# How do hard walls change the thermodynamics of an ideal Boltzmann gas?

## Question

To get the partition function of an ideal gas, I replace the sum over particle-in-a-box levels by an integral and find $V/\Lambda^3$ per particle, where $\Lambda$ is the thermal wavelength. This expression contains the volume of the box but not its shape.

What is the first correction when the sum is done properly, and what does it do to the free energy, the energy, the entropy and the heat capacity? In a narrow slit, is the pressure still the same in all directions? Does a slit that is open to a reservoir fill up to the density of the reservoir?

I would like to see each step, and the size of the effects for H₂ between hard walls 2 nm apart at 30 K.

## Answer

The first correction is governed by the dimensionless number $d=(\Lambda/4)(A/V)$, where $A$ is the total area of the walls. Each wall keeps the gas out of a layer of effective thickness $\Lambda/4$, and $d$ is the fraction of the volume taken up by these layers. Because $d$ depends on temperature, it changes the energy and the heat capacity. Because it depends on shape, it makes the pressure anisotropic.

### 1. Premises and conventions

The gas consists of $N$ identical nonrelativistic particles of mass $m$ in equilibrium at temperature $T$. I write $k$ for the Boltzmann constant, $\beta=1/kT$, and $n=N/V$ for the density averaged over the whole box. The thermal wavelength and the wall parameter are defined by

$$\Lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad d=\frac{\Lambda}{4}\,\frac{A}{V}.\tag{1}$$

The premises are these.

1. **No interactions.** The particles exert no forces on each other.
2. **Hard walls.** The container is a rectangular box with edges $L_1,L_2,L_3$. The potential is zero inside, and the centre-of-mass wave function vanishes on the walls. The volume is $V=L_1L_2L_3$ and the wall area is $A=2(L_1L_2+L_2L_3+L_3L_1)$.
3. **Separable internal motion.** The internal levels of a particle (rotation, vibration, spin) are independent of its translation and of the walls. Measured from the lowest of them, they give a partition function $q(T)\ge1$.
4. **Boltzmann statistics.** The canonical partition function is $(qz)^N/N!$, where $z$ is the translational partition function of one particle, and $N$ is large enough for Stirling's formula $\ln N!\simeq N\ln N-N$. Section 9 turns this premise into a condition on the density.
5. **A box much wider than the thermal wavelength.** The parameter $d$ satisfies $d\ll1$.

By premise 3 the internal motion adds $-NkT\ln q$ to the free energy, whatever the size and shape of the box. It therefore contributes nothing to the pressures or to the wall corrections, and from here on $F$, $U$, $S$, $C_V$ and $\mu$ denote the translational parts. The heat capacity $C_V$ is taken at fixed $N$ with all three edges fixed.

The subscript "bulk" marks the value without wall correction **at the same $N$, $V$ and $T$**. A *slit* of width $L$ is the limit $L_2,L_3\to\infty$ at fixed $L_1=L$ and fixed $n$. Both plates count towards $A$, so a slit has $A/V=2/L$ and $d=\Lambda/2L$.

### 2. The level sum in one dimension

Inside the box the Hamiltonian is a sum of three kinetic energies, and the boundary conditions apply to each coordinate separately. The problem therefore splits into three one-dimensional problems. On an interval $0\le x\le L$, the normalized solutions of $-(\hbar^2/2m)\psi''=\varepsilon\psi$ that vanish at both ends are

$$\psi_j(x)=\sqrt{\frac2L}\,\sin\frac{j\pi x}{L},\qquad \varepsilon_j=\frac{h^2j^2}{8mL^2},\qquad j=1,2,3,\dots\tag{2}$$

The value $j=0$ gives the zero function, and a negative $j$ repeats a state up to its sign, so neither is counted.

Introduce $\delta=\Lambda/2L$. Since $\Lambda^2=\beta h^2/(2\pi m)$, the exponent of the Boltzmann factor is

$$\beta\varepsilon_j=\frac{\pi\Lambda^2j^2}{4L^2}=\pi\delta^2j^2 .$$

This is even in $j$. The one-dimensional partition function $\zeta$ is thus half the sum over all integers, less half of the $j=0$ term that this adds:

$$\zeta=\sum_{j=1}^{\infty}e^{-\pi\delta^2j^2}=\frac12\sum_{j=-\infty}^{\infty}e^{-\pi\delta^2j^2}-\frac12 .\tag{3}$$

For a smooth function $f$ that decays, together with its derivatives, faster than any power, the Poisson summation formula states that

$$\sum_{j=-\infty}^{\infty}f(j)=\sum_{l=-\infty}^{\infty}\int_{-\infty}^{\infty}f(s)\,e^{-2\pi ils}\,ds .$$

Apply it to $f(s)=e^{-\pi\delta^2s^2+2\pi ius}$, where $u$ is a real parameter. Completing the square in the exponent of the integrand gives

$$-\pi\delta^2s^2-2\pi i(l-u)s=-\pi\delta^2\left(s+\frac{i(l-u)}{\delta^2}\right)^2-\frac{\pi(l-u)^2}{\delta^2}.$$

By Cauchy's theorem the imaginary shift does not change the Gaussian integral, which equals $1/\delta$. On the left side of the Poisson formula the sine terms cancel between $j$ and $-j$. What remains is

$$\delta\sum_{j=-\infty}^{\infty}e^{-\pi\delta^2j^2}\cos(2\pi ju)=\sum_{l=-\infty}^{\infty}e^{-\pi(l-u)^2/\delta^2}.\tag{4}$$

Set $u=0$, insert the result in (3), and use $1/(2\delta)=L/\Lambda$:

$$\zeta=\frac L\Lambda\,(1-\delta+r),\qquad r=2\sum_{l=1}^{\infty}e^{-\pi l^2/\delta^2}.\tag{5}$$

The leading term $L/\Lambda$ is the integral that you started from. The term $-\delta$ is the $-\tfrac12$ in (3), which records that there is no state with $j=0$.

To bound the remainder $r$, use $l^2\ge l$ and sum the geometric series:

$$0<r<\frac{2}{e^{\pi/\delta^2}-1}.\tag{6}$$

The bound is 3.0 × 10⁻²² at $\delta=\tfrac14$, and it decreases faster than any power of $\delta$ as $\delta\to0$. Derivatives with respect to $\ln T$ or $\ln L$ multiply each term of $r$ by a polynomial in $l^2/\delta^2$, so they too vanish faster than any power of $\delta$. The remainder therefore contributes to no order of the expansion in $\delta$, and I drop it from here on:

$$\zeta=\frac L\Lambda\,(1-\delta)=\frac{L-\Lambda/2}{\Lambda}.\tag{7}$$

### 3. The three-dimensional box

The energies of the three axes add, so their partition functions multiply. With $\delta_i=\Lambda/2L_i$,

$$z=\frac{V}{\Lambda^3}\prod_{i=1}^{3}(1-\delta_i).\tag{8}$$

Multiplying out separates a volume term, a surface term, an edge term and a constant:

$$z=\frac{V}{\Lambda^3}-\frac{A}{4\Lambda^2}+\frac{L_1+L_2+L_3}{4\Lambda}-\frac18 .$$

The three small parameters add up to the $d$ of (1):

$$\sum_i\delta_i=\frac\Lambda2\,\frac{L_2L_3+L_3L_1+L_1L_2}{L_1L_2L_3}=\frac{\Lambda}{4}\,\frac{A}{V}=d .\tag{9}$$

Each $\delta_i$ is positive, so $\delta_i\le d$ and $\sum_i\delta_i^2\le d^2$. The single condition $d\ll1$ therefore makes (7) applicable along all three axes, and terms quadratic in the $\delta_i$ are at most of order $d^2$. Hence $z=(V/\Lambda^3)\,[1-d+O(d^2)]$: to first order, the shape of the box enters through the ratio $A/V$.

### 4. Free energy

Premise 4 and Stirling's formula give

$$F=-kT\ln\frac{z^N}{N!}=-NkT\left(\ln\frac zN+1\right).\tag{10}$$

Inserting (8) splits this into the bulk part and a wall part:

$$F=F_{\rm bulk}-NkT\sum_i\ln(1-\delta_i),\qquad F_{\rm bulk}=NkT\left[\ln(n\Lambda^3)-1\right].\tag{11}$$

In the series $-\ln(1-\delta)=\delta+\delta^2/2+\delta^3/3+\dots$, the terms after the first are positive, and their sum is smaller than the geometric series $\tfrac12\delta^2(1+\delta+\dots)$. Summing over the axes and using (9),

$$0<-\sum_i\ln(1-\delta_i)-d<\frac{d^2}{2(1-d)} .$$

To first order, with this bound on the error of $F/NkT$,

$$\boxed{F\simeq F_{\rm bulk}+NkT\,d}\tag{12}$$

The walls raise the free energy. The excess is proportional to their area, since $NkTd=\gamma A$ with a free energy per unit wall area

$$\gamma=\tfrac14\,nkT\Lambda .$$

### 5. Entropy, energy and heat capacity

At fixed edges, $\delta_i\propto\Lambda\propto T^{-1/2}$. All temperature derivatives then follow from

$$T\frac{\partial\delta_i}{\partial T}=-\frac{\delta_i}{2},\qquad T\frac{\partial}{\partial T}\ln(1-\delta_i)=\frac{\delta_i}{2(1-\delta_i)} .$$

**Entropy.** Apply $S=-\partial F/\partial T$ to (11). The wall part gives one term from its prefactor $T$ and one from the logarithm:

$$S=S_{\rm bulk}+Nk\sum_i\left[\ln(1-\delta_i)+\frac{\delta_i}{2(1-\delta_i)}\right],\tag{13}$$

where $S_{\rm bulk}=Nk\left[\tfrac{5}{2}-\ln(n\Lambda^3)\right]$. To first order each bracket is $-\delta_i+\delta_i/2=-\delta_i/2$.

**Energy.** In $U=F+TS$ the logarithms of (11) and (13) cancel, leaving

$$U=NkT\left[\frac{3}{2}+\sum_i\frac{\delta_i}{2(1-\delta_i)}\right].\tag{14}$$

To first order each term of the sum is $\delta_i/2$.

**Heat capacity.** The derivative of one wall term in (14) is

$$\frac{\partial}{\partial T}\,\frac{T\delta_i}{2(1-\delta_i)}=\frac{\delta_i}{2(1-\delta_i)}-\frac{\delta_i}{4(1-\delta_i)^2}.$$

Putting both parts over a common denominator gives $C_V=\partial U/\partial T$ as

$$C_V=Nk\left[\frac{3}{2}+\sum_i\frac{\delta_i(1-2\delta_i)}{4(1-\delta_i)^2}\right].\tag{15}$$

To first order each term of the sum is $\delta_i/4$.

Summing over the axes with (9) gives the first-order results:

$$\boxed{\begin{aligned}S&\simeq S_{\rm bulk}-\tfrac12Nk\,d\\ U&\simeq NkT\left(\tfrac{3}{2}+\tfrac{1}{2}d\right)\\ C_V&\simeq Nk\left(\tfrac{3}{2}+\tfrac{1}{4}d\right)\end{aligned}}\tag{16}$$

Half of the excess free energy $NkTd$ is thus a rise in energy, and the other half is $T$ times a loss of entropy. The excess energy is proportional to $Td\propto T^{1/2}$. It grows with temperature, which makes the correction to $C_V$ positive, and the exponent $\tfrac12$ turns the coefficient $\tfrac12$ in $U$ into the $\tfrac14$ in $C_V$.

The rise in energy can also be read off from (3). The half-sum over all integers has total weight $L/\Lambda\propto\beta^{-1/2}$ and hence mean energy $kT/2$. Removing the $j=0$ term lowers the weight by $\tfrac12$, but it leaves the energy-weighted sum unchanged because that term has zero energy. The mean kinetic energy along axis $i$ is therefore

$$\langle\varepsilon\rangle_i=\frac{kT}{2}\,\frac{L_i/\Lambda}{L_i/\Lambda-\frac12}=\frac{kT}{2(1-\delta_i)} ,\tag{17}$$

and adding the three axes reproduces (14). The shortest edge carries the largest share of the kinetic energy. The excess over $kT/2$ is of first order in $\delta_i$, whereas the ground-state energy $\pi\delta_i^2kT$ is of second order, so the excess cannot be obtained by adding the zero-point energy to the classical value.

### 6. The pressure depends on direction

Define $p_i$ as the mean force on a wall perpendicular to axis $i$, divided by the area $V/L_i$ of that wall. Move the wall reversibly and isothermally by $\mathrm dL_i$, keeping $N$ and the other two edges fixed. The gas does the work $p_i\,(V/L_i)\,\mathrm dL_i$, which equals $-\mathrm dF$, so

$$p_i=-\frac{L_i}{V}\,\frac{\partial F}{\partial L_i}.$$

The bulk part of (11) depends on $L_i$ through $-NkT\ln V$, which gives $L_i\,\partial F_{\rm bulk}/\partial L_i=-NkT$. In the wall part, $L_i\,\partial\delta_i/\partial L_i=-\delta_i$, and the other two $\delta$'s stay constant. Together these give

$$p_i=nkT\left(1+\frac{\delta_i}{1-\delta_i}\right)=\frac{nkT}{1-\delta_i}.\tag{18}$$

The forces exerted by the individual states lead to the same expression. Each level in (2) is proportional to $L^{-2}$, so a particle in state $j$ pushes on the wall with the force $-\partial\varepsilon_j/\partial L=2\varepsilon_j/L$. Averaging, multiplying by $N$ and dividing by the wall area gives $p_i=2n\langle\varepsilon\rangle_i$, and (17) turns this into (18). It also follows that

$$(p_1+p_2+p_3)\,V=2U ,$$

so the relation $pV=\tfrac{2}{3}U$ holds for the average of the three pressures.

In a cube the three pressures are equal, and each is $nkT(1+d/3)$ to first order. In a slit, $\delta_1=d=\Lambda/2L$ while $\delta_2,\delta_3\to0$. The pressure on the plates and the pressure along them are then

$$\boxed{p_{\rm normal}=\frac{nkT}{1-\Lambda/2L}\simeq nkT\left(1+\frac{\Lambda}{2L}\right),\qquad p_{\rm lateral}=nkT}\tag{19}$$

Here $p_{\rm lateral}$ is an average over the full width $L$, because it is defined as the force on an end wall divided by the whole area of that wall.

To first order the difference is $p_{\rm normal}-p_{\rm lateral}=2\gamma/L$. Narrowing the slit while stretching it sideways at constant volume increases the wall area, and the work done against this pressure difference supplies the added free energy $\gamma\,\mathrm dA$.

### 7. A pore open to a reservoir

Now let the box exchange particles with a large reservoir of the same gas at the same temperature, through an opening that is assumed to leave the levels (2) unchanged. The reservoir has density $n_{\rm res}$ and pressure $p_{\rm res}=n_{\rm res}kT$, and $N$ now denotes the mean number of particles in the pore.

From (10) and (8), the chemical potential in the pore is

$$\mu=\frac{\partial F}{\partial N}=kT\ln\frac Nz=kT\ln\frac{n\Lambda^3}{\prod_i(1-\delta_i)} .$$

In the reservoir all $\delta_i\to0$, so $\mu_{\rm res}=kT\ln(n_{\rm res}\Lambda^3)$. Equilibrium requires equal total chemical potentials. The internal contribution $-kT\ln q$ is the same on both sides and cancels, which leaves $\mu=\mu_{\rm res}$, or

$$\boxed{\frac{n}{n_{\rm res}}=\prod_i(1-\delta_i)\simeq1-d}\tag{20}$$

The mean density in the pore is lower than that of the reservoir by the factor $1-d$. For a slit the product has a single factor different from one, so $n=n_{\rm res}(1-d)$ holds with no correction in any higher power of $d$.

Substituting this density in (19) gives the pressures of the open slit:

$$p_{\rm normal}=p_{\rm res},\qquad p_{\rm lateral}=p_{\rm res}\,(1-d).\tag{21}$$

The depletion and the enhancement in (19) cancel in the normal pressure. A plate with the slit on one side and the reservoir on the other therefore feels no net force from the gas, up to the terms of (6) that were dropped. Equations (19) and (21) describe the same state with different references: the normal pressure exceeds that of a bulk gas at the *same mean density*, and it equals that of a bulk gas at the *same chemical potential*.

The grand potential shows why the force vanishes. By (10), $\Omega=F-\mu N=-NkT$, which for the slit is

$$\Omega=-p_{\rm res}V(1-d)=-p_{\rm res}V+\tfrac14\,p_{\rm res}\Lambda\,A .$$

The second term is a cost per unit area of wall that does not depend on the width $L$, so it produces no force between the plates.

### 8. Where the particles are missing

The probability density for finding a given particle at a distance $x$ from one plate is $\zeta^{-1}\sum_j|\psi_j(x)|^2e^{-\beta\varepsilon_j}$. The slit holds $nL$ particles per unit area of one plate, and (7) and (20) give $nL=n_{\rm res}\Lambda\zeta$. The local density is therefore

$$\rho(x)=n_{\rm res}\,\frac{2\Lambda}{L}\sum_{j=1}^{\infty}\sin^2\frac{j\pi x}{L}\;e^{-\pi\delta^2j^2},$$

with $\delta=d$ for the slit.

Put $u=x/L$ and use $2\sin^2(\pi ju)=1-\cos(2\pi ju)$. The summand is even in $j$ and vanishes at $j=0$, so the sum is half the sum over all integers. Applying (4) to each of its two parts gives

$$\frac{\rho(x)}{n_{\rm res}}=\sum_{l=-\infty}^{\infty}\left[e^{-\pi l^2/\delta^2}-e^{-\pi(l-u)^2/\delta^2}\right].$$

Keep $l=0$ in the first part, and $l=0$ and $l=1$ in the second. For $0\le u\le1$ the terms left out of each part add up to at most $r$, and the two parts have opposite signs. With an error of at most $r$, then,

$$\frac{\rho(x)}{n_{\rm res}}=1-e^{-4\pi x^2/\Lambda^2}-e^{-4\pi(L-x)^2/\Lambda^2}.\tag{22}$$

The density vanishes at each plate, as all the wave functions do, and it recovers to the reservoir value over a distance of order $\Lambda$. The deficit at one plate is equivalent to an empty layer of thickness

$$\int_0^\infty e^{-4\pi x^2/\Lambda^2}\,\mathrm dx=\frac\Lambda4 .$$

Two such layers reduce the width to the $L-\Lambda/2$ of (7), and their volume $A\Lambda/4$ is the fraction $d$ of $V$.

The profile also accounts for the two pressures in (21). The normal pressure is $kT$ times the density on the plateau between the depleted layers. The lateral pressure is $kT$ times the density averaged over the whole width, depleted layers included.

The density rises from zero at each plate to a flat plateau at the reservoir value, as the plot of (22) shows for H₂ in a slit of width $L$ = 2 nm at 30 K. The vertical lines mark the equivalent empty layers, each $\Lambda/4$ = 0.0561 nm thick. The horizontal line is the mean over the width, $1-d$ = 0.944, and its gap to the plateau equals $(p_{\rm normal}-p_{\rm lateral})/p_{\rm res}$.

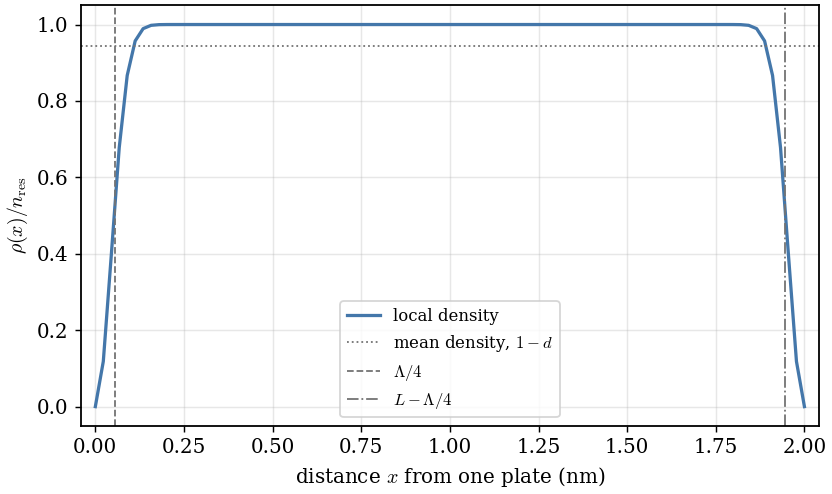

### 9. Range of validity

The results hold for noninteracting particles between hard walls, with separable internal motion, $N\gg1$, $d\ll1$ and Boltzmann statistics. The last premise can be made quantitative by comparing occupation numbers.

Let $\lambda$ be the fugacity, the exponential of $\beta$ times the total chemical potential. In an ideal Bose gas (upper sign) or Fermi gas (lower sign), a one-particle state of total energy $E\ge0$ has the mean occupation

$$\bar N_E=\frac{\lambda e^{-\beta E}}{1\mp\lambda e^{-\beta E}} .$$

The numerator is the Boltzmann value. Since $e^{-\beta E}\le1$, the two differ, for $\lambda<1$, by a relative amount of at most $\lambda/(1-\lambda)$. The particle number, the energy and the pressures are sums of occupations with nonnegative weights, so at a given chemical potential they obey the same bound.

Section 7 gives $\lambda=n_{\rm res}\Lambda^3/q$, which is at most $n_{\rm res}\Lambda^3$ because $q\ge1$. At a given chemical potential, the relative wall corrections to the particle number and the energy are of order $d$, by (20) and (16), and in a slit $(p_{\rm normal}-p_{\rm lateral})/p_{\rm res}=d$, by (21). A sufficient condition for these three wall effects to be small, and yet larger than the effects of quantum statistics, is therefore

$$n_{\rm res}\Lambda^3\ll d\ll1 .\tag{23}$$

The parameter $d$ is of first order in $h$ and independent of the density, whereas $n_{\rm res}\Lambda^3$ is of third order in $h$ and proportional to the density. Diluting the gas thus satisfies the left inequality without changing $d$.

### 10. H₂ in a 2 nm slit at 30 K

Model the hydrogen as noninteracting particles of mass 2.016 amu between hard walls, and connect the slit to a reservoir at an assumed pressure of 10 kPa. The numbers that follow are those of this model.

Equation (1) gives $\Lambda$ = 0.224 nm. Each plate removes a layer of effective thickness 0.0561 nm, and $d=\Lambda/2L$ = 0.0561. The lowest level of motion across the slit lies at $\varepsilon_1/k$ = 0.297 K.

The exponent in the bound (6) is $\pi/d^2$ = 997. The reservoir density is 2.41 × 10¹⁹ cm⁻³, so $n_{\rm res}\Lambda^3$ = 2.73 × 10⁻⁴. The resulting bound on the effect of quantum statistics is less than a hundredth of $d$, and (23) is met.

The first-order formulas can be compared with a direct sum over the levels (2), which makes no use of the Poisson formula. Write $y_j=\beta\varepsilon_j$, let angle brackets denote the average with weights $e^{-y_j}/\zeta$, and let $\Delta$ denote the excess over the bulk value. The two lateral directions keep their bulk contributions, so

$$\frac{\Delta F}{NkT}=-\ln\frac{\zeta\Lambda}{L},\qquad\frac{\Delta U}{NkT}=\langle y\rangle-\frac12,\qquad\frac{\Delta C_V}{Nk}=\langle y^2\rangle-\langle y\rangle^2-\frac12 .$$

The remaining quantities are $T\Delta S=\Delta U-\Delta F$, $p_{\rm normal}=2nkT\langle y\rangle$ and $n/n_{\rm res}=\zeta\Lambda/L$. The last column of the table uses the lowest 100 levels.

| Quantity | First-order formula | First-order value | Level sum |
|---|---|---|---|
| $\Delta F/NkT$ | $d$ | 0.05612 | 0.05776 |
| $\Delta U/NkT$ | $d/2$ | 0.02806 | 0.02973 |
| $\Delta S/Nk$ | $-d/2$ | −0.02806 | −0.02803 |
| $\Delta C_V/Nk$ | $d/4$ | 0.01403 | 0.01398 |
| $p_{\rm normal}/nkT$ | $1+d$ | 1.0561 | 1.0595 |
| $n/n_{\rm res}$ | $1-d$ | 0.9439 | 0.9439 |

The level sums agree with the unexpanded forms (11), (13), (14), (15), (18) and (20) in every figure shown. The first-order shifts of the energy and of the normal pressure fall short of the summed shifts by the fraction $d$, as (14) and (18) require. Those of $F$, $S$ and $C_V$ differ from the summed shifts by a smaller fraction.

In this model the slit holds hydrogen at a mean density of 2.28 × 10¹⁹ cm⁻³, which is 5.61 % below that of the reservoir. The gas presses on the plates with the reservoir pressure of 10 kPa, while its lateral pressure is 9.44 kPa.